# Which coverage profile does a wedding cake have when its top terrace has finite size?

## Question

I model homoepitaxial mounds on Cu(111) as stacks of one-layer-high islands. Atoms that land on a lower terrace cannot cross a descending step. Atoms that land on the top terrace can step down from it, until a new island nucleates there. This happens when the top terrace covers 10 percent of the mound base.

What is the coverage $\theta_n$ of layer $n$ after a large deposit, and where does the profile end? I would like a derivation that fixes every constant, and numbers for a deposit of 100 monolayers.

## Answer

With $T$ the deposit in monolayers (not a temperature), the profile is

$$
\theta_n \to 1-C\left[1+\operatorname{erf}\!\left(\frac{x}{\sqrt2}\right)\right],\qquad x=\frac{n-T}{\sqrt T}\le x_t ,
$$

and it is cut off at $x_t$, where $\theta=\theta_t$. The two constants $C$ and $x_t$ follow from

$$
\theta_t=1-C\left[1+\operatorname{erf}\!\left(\frac{x_t}{\sqrt2}\right)\right],\qquad
x_t\theta_t=C\sqrt{\frac2\pi}\,e^{-x_t^2/2}.
$$

### Premises and conventions

Let $\theta_n$ be the fraction of the mound base covered by layer $n$, with $\theta_0=1$ for the substrate. The index of the top layer is $m$. A prime on $\Phi$ below means a derivative with respect to $x$.

1. **Conservation.** Atoms do not desorb, do not leave the mound base, and leave no vacancies or overhangs. Each atom joins a step as soon as it has landed.
2. **Lower terraces.** The exposed part of layer $n-1$ has area fraction $\theta_{n-1}-\theta_n$. An atom landing there joins the ascending step, which is the edge of layer $n$.
3. **Top terrace.** An atom landing on layer $m$ steps down and joins the edge of layer $m$ itself.
4. **Nucleation.** When $\theta_m$ reaches a fixed value $\theta_t$, with $0<\theta_t<1$, an island of zero initial area starts layer $m+1$. That layer is then the new top. Layer 1 starts at $T=0$.
5. **Scaling.** At large $T$ the coverages approach a smooth function $\Phi(x)$ of $x=(n-T)/\sqrt T$, uniformly up to layer $m-1$. The scaled edge position $(m-T)/\sqrt T$ approaches a constant $x_t$. At fixed $x<x_t$, corrections have the form $g(x)/\sqrt T+k(x)/T+\dots$ with smooth coefficients, and the expansion may be differentiated.

Step 2 proves that the width of the mound profile grows as $\sqrt T$, which is why premise 5 uses this scale. The existence of the limiting shape is a premise; its form and constants are derived.

### Step 1: the growth equations

Premises 2 and 3 give, between two nucleation events,

$$
\frac{d\theta_n}{dT}=\theta_{n-1}-\theta_n\quad(1\le n\le m-1),\qquad
\frac{d\theta_m}{dT}=\theta_{m-1}.
$$

The second equation has no loss term because the top layer receives two contributions: $\theta_{m-1}-\theta_m$ from the terrace around it and $\theta_m$ from its own surface.

The layers stay correctly ordered. The differences $d_n=\theta_{n-1}-\theta_n$ obey $\dot d_n=d_{n-1}-d_n$ for $n\le m-1$, with $d_0=0$. Differences that start nonnegative therefore remain nonnegative. Hence the covered layers below the top never shrink, and $\theta_{m-1}\ge\theta_t\ge\theta_m$. When layer $m$ reaches $\theta_t$ and a new top starts, the same ordering holds for the longer stack.

Adding all the equations, the sum telescopes:

$$
\frac{d}{dT}\sum_{n=1}^{m}\theta_n=(\theta_0-\theta_{m-1})+\theta_{m-1}=1 .
$$

A new island has zero area at birth, so nucleation does not change the sum. Thus

$$
\sum_{n\ge1}\theta_n=T. \tag{1}
$$

### Step 2: the width grows as $\sqrt T$

Let $h$ be the local height in layers, at a point chosen uniformly on the base. The probability that $h\ge n$ is $\theta_n$. Equation (1) therefore says $\langle h\rangle=T$. Since $h^2=\sum_{n=1}^{h}(2n-1)$, the second moment is

$$
\langle h^2\rangle=\sum_{n\ge1}(2n-1)\theta_n .
$$

Insert the growth equations:

$$
\frac{d\langle h^2\rangle}{dT}
=\sum_{n=1}^{m-1}(2n-1)(\theta_{n-1}-\theta_n)+(2m-1)\theta_{m-1}.
$$

Collect the coefficient of each coverage. The substrate gives 1. For $1\le n\le m-2$, the coverage $\theta_n$ has coefficient $(2n+1)-(2n-1)=2$. For $n=m-1$ the coefficient is $(2m-1)-(2m-3)=2$. So

$$
\frac{d\langle h^2\rangle}{dT}=1+2\sum_{n=1}^{m-1}\theta_n=1+2(T-\theta_m).
$$

The variance $W^2=\langle h^2\rangle-T^2$ then satisfies

$$
\frac{dW^2}{dT}=1-2\theta_m. \tag{2}
$$

This gives two bounds.

- **Upper bound.** Because $\theta_m\ge0$, $W^2\le T$ at every $T$.
- **Lower bound.** During one top-layer stage, $\theta_m$ rises from 0 to $\theta_t$ at the rate $\theta_{m-1}$, which never decreases. The curve $\theta_m(T)$ is therefore convex and lies on or below its chord. Its mean over the stage is at most $\theta_t/2$. By (2), $W^2\ge(1-\theta_t)T$ at each nucleation event.

Each stage lasts at most one monolayer, because the rate is at least $\theta_t$. Together the bounds establish $W\propto\sqrt T$ as the growth law of the width's order of magnitude.

The upper bound also controls the ends of the profile. For $n<T$, Chebyshev's inequality gives

$$
1-\theta_n=P(h<n)\le\frac{W^2}{(T-n)^2}\le\frac1{x^2}. \tag{3}
$$

Hence $\Phi(x)\to1$ as $x\to-\infty$. On the high side, a layer with $n>T$ and coverage at least $\theta_t$ must obey $\theta_t\le1/x^2$. The edge therefore satisfies $x_t\le1/\sqrt{\theta_t}$ and cannot run off to infinity.

### Step 3: the equation for the shape

Set $\varepsilon=1/\sqrt T$. At fixed $n$,

$$
\frac{dx}{dT}=-\frac{n}{2T^{3/2}}-\frac1{2\sqrt T}
=-\varepsilon-\frac{x}{2}\varepsilon^2,
$$

where $n=T+x\sqrt T$ was used. The left side of the growth equation is thus

$$
\frac{d\theta_n}{dT}=-\varepsilon\Phi'-\frac{x}{2}\varepsilon^2\Phi'.
$$

Layer $n-1$ sits at $x-\varepsilon$, so a Taylor expansion gives the right side:

$$
\theta_{n-1}-\theta_n=-\varepsilon\Phi'+\frac12\varepsilon^2\Phi''+O(\varepsilon^3).
$$

The terms of order $\varepsilon$ cancel. A correction $\varepsilon g(x)$ to the profile adds $-\varepsilon^2g'$ to both sides, and a correction $\varepsilon^2k(x)$ first enters at order $\varepsilon^3$. Neither changes the balance at order $\varepsilon^2$, which is

$$
\Phi''=-x\Phi'. \tag{4}
$$

Multiply by the integrating factor $e^{x^2/2}$:

$$
\frac{d}{dx}\left(e^{x^2/2}\Phi'\right)=0
\quad\Longrightarrow\quad
\Phi'=-C\sqrt{\frac2\pi}\,e^{-x^2/2}.
$$

The constant has been named so that the next integral is simple. Using $\Phi(-\infty)=1$ and

$$
\int_{-\infty}^{x}e^{-s^2/2}\,ds=\sqrt{\frac\pi2}\left[1+\operatorname{erf}\!\left(\frac{x}{\sqrt2}\right)\right],
$$

we obtain

$$
\Phi(x)=1-C\left[1+\operatorname{erf}\!\left(\frac{x}{\sqrt2}\right)\right]. \tag{5}
$$

### Step 4: the condition at the top

At a nucleation event, the layer that carries the new island has coverage $\theta_t$. It is layer $m-1$ in the new numbering, and its scaled position tends to $x_t$. Uniform convergence up to this layer gives

$$
\Phi(x_t)=\theta_t. \tag{6}
$$

Since $\theta_t<1$, equation (5) requires $C>0$. The profile therefore decreases with height, and $\Phi<1$ at every finite $x\le x_t$.

### Step 5: mass conservation fixes the cutoff

Take integer values of $T$. Equation (1) can be rearranged as

$$
\sum_{n=1}^{T}(1-\theta_n)=\sum_{n>T}\theta_n .
$$

The left side counts the holes below the mean height, and the right side counts the material above it. Multiply both by $\varepsilon$, the spacing of neighbouring layers in $x$. The sums become integrals. Bound (3) makes the deep tail of the left sum small uniformly in $T$, and the unfinished top layer contributes at most $\varepsilon\theta_t$, which tends to zero.

If $x_t\le0$, the right side would tend to zero while the left side stayed positive. So $x_t>0$, and

$$
\int_{-\infty}^{0}(1-\Phi)\,dx=\int_0^{x_t}\Phi\,dx. \tag{7}
$$

Integrate each side by parts. The boundary term $x(1-\Phi)$ vanishes at $-\infty$ by (3), so

$$
\int_{-\infty}^{0}(1-\Phi)\,dx=\int_{-\infty}^{0}x\Phi'\,dx,
\qquad
\int_0^{x_t}\Phi\,dx=x_t\theta_t-\int_0^{x_t}x\Phi'\,dx .
$$

Equation (7) becomes

$$
x_t\theta_t=\int_{-\infty}^{x_t}x\Phi'\,dx .
$$

By (4), the integrand equals $-\Phi''$. Since $\Phi'$ vanishes at $-\infty$,

$$
x_t\theta_t=-\Phi'(x_t)=C\sqrt{\frac2\pi}\,e^{-x_t^2/2}. \tag{8}
$$

### Step 6: one solution for each $\theta_t$

Equation (6) gives

$$
C=\frac{1-\theta_t}{1+\operatorname{erf}(x_t/\sqrt2)} .
$$

Substitution in (8) leaves one equation for the cutoff:

$$
x_t\theta_t\left[1+\operatorname{erf}\!\left(\frac{x_t}{\sqrt2}\right)\right]
=(1-\theta_t)\sqrt{\frac2\pi}\,e^{-x_t^2/2}. \tag{9}
$$

For $x_t>0$ the left side rises continuously from 0 without bound. The right side falls continuously from a positive value to 0. They cross once, so $\theta_t$ determines $x_t$ and $C$ uniquely.

The limit $\theta_t\to0$ follows from (9). If $x_t$ stayed bounded, the left side would vanish while the right side would not. Therefore $x_t\to\infty$ and $C\to1/2$, and the profile becomes the complete error-function step $\frac12[1-\operatorname{erf}(x/\sqrt2)]$.

### Step 7: an independent check through the width

The variance of the limiting profile has a smooth part and a part from the flat top, which has weight $\theta_t$ at $x_t$:

$$
w^2=-\int_{-\infty}^{x_t}x^2\Phi'\,dx+x_t^2\theta_t .
$$

Use $-x\Phi'=\Phi''$ and integrate by parts:

$$
-\int_{-\infty}^{x_t}x^2\Phi'\,dx
=x_t\Phi'(x_t)-\int_{-\infty}^{x_t}\Phi'\,dx
=-x_t^2\theta_t+1-\theta_t .
$$

The terms in $x_t^2$ cancel, leaving

$$
w^2=1-\theta_t. \tag{10}
$$

Equation (2) gives the same value without using the error function. At large $T$, layer $m-1$ has coverage tending to $\theta_t$ during the whole stage. The top layer then grows linearly from 0 to $\theta_t$, with mean $\theta_t/2$, and (2) yields

$$
\frac{W^2}{T}\to1-2\cdot\frac{\theta_t}{2}=1-\theta_t .
$$

The two routes agree. The same linear growth also shows that one stage lasts one monolayer in the limit, as required by an edge at $n_t=T+x_t\sqrt T$.

### Numerical illustration: Cu(111) wedding cakes

Apply the model to a Cu(111) mound with $\theta_t=$ 0.1 and a deposit $T=$ 100 monolayers. For the lateral dimensions, take a circular base of radius $R_b=$ 50 nm and concentric circular steps. Heights are counted in layers, so no lattice spacing is needed. The values below evaluate the leading large-$T$ formulas and belong to this model.

**Constants.** The root of (9) and the corresponding amplitude are

$$
x_t=1.420,\qquad C=0.4880.
$$

As a check on (8), its left side is $x_t\theta_t=$ 0.1420, and its right side is 0.1420.

**Height of the edge.** The cutoff lies at

$$
n_t=T+x_t\sqrt T=114.2,
$$

which is 14.2 layers above the mean height. The root-mean-square width from (10) is $\sqrt{(1-\theta_t)T}=$ 9.49 layers.

**Profile.** A layer of coverage $\theta_n$ has step radius $r_n=R_b\sqrt{\theta_n}$. This gives:

| $x$ | Layer $n$ | Coverage $\theta_n$ | Step radius (nm) |
|---|---:|---:|---:|
| $-2$ | 80 | 0.978 | 49.4 |
| $-1$ | 90 | 0.845 | 46.0 |
| $0$ | 100 | 0.512 | 35.8 |
| $1$ | 110 | 0.179 | 21.2 |
| $x_t$ | 114.2 | 0.1 | 15.8 |

The last row is the cutoff of the continuous profile, so its layer number need not be an integer.

How does a finite top terrace change the coverage profile? The plot shows $\theta_n$ against $n$ at $T=$ 100 monolayers, for $\theta_t=$ 0.1 and for the limit $\theta_t\to0$. With the finite terrace the coverage lies slightly above the complete error-function step and drops abruptly to zero at $n_t=$ 114.2, where the limiting curve still tails off smoothly.

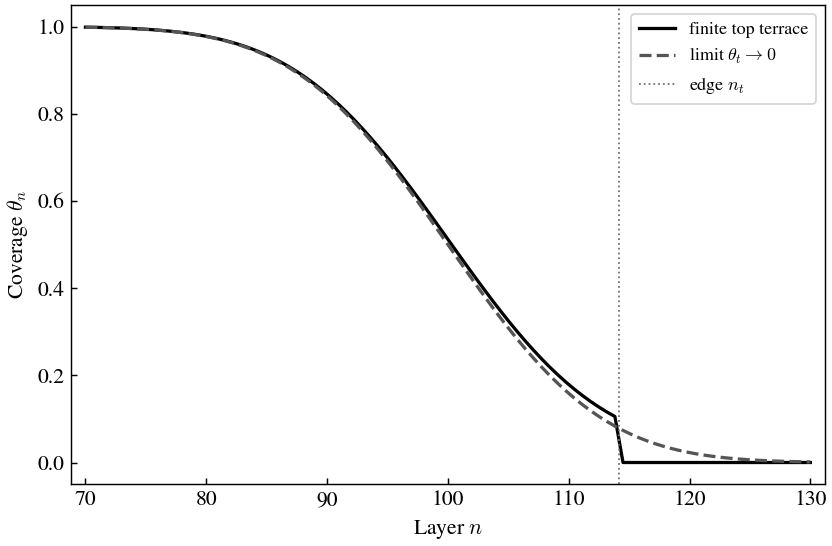

**Flat top against sloping flank.** Differentiating $r=R_b\sqrt{\Phi}$ and using $\Phi'(x_t)=-x_t\theta_t$, the limiting profile has the following change of radius per layer at its edge:

$$
\left|\frac{dr}{dn}\right|_{n_t}
=\frac{R_b}{2\sqrt{\theta_t}}\,\frac{x_t\theta_t}{\sqrt T}
=\frac{R_bx_t\sqrt{\theta_t}}{2\sqrt T}
=1.12\ \text{nm}.
$$

The top terrace has a radius of 15.8 nm when the next island nucleates. That is 14.1 times the radial change per layer at the profile edge. The wedding cake therefore ends in a flat terrace covering 10 percent of the base, at $n_t=$ 114.2.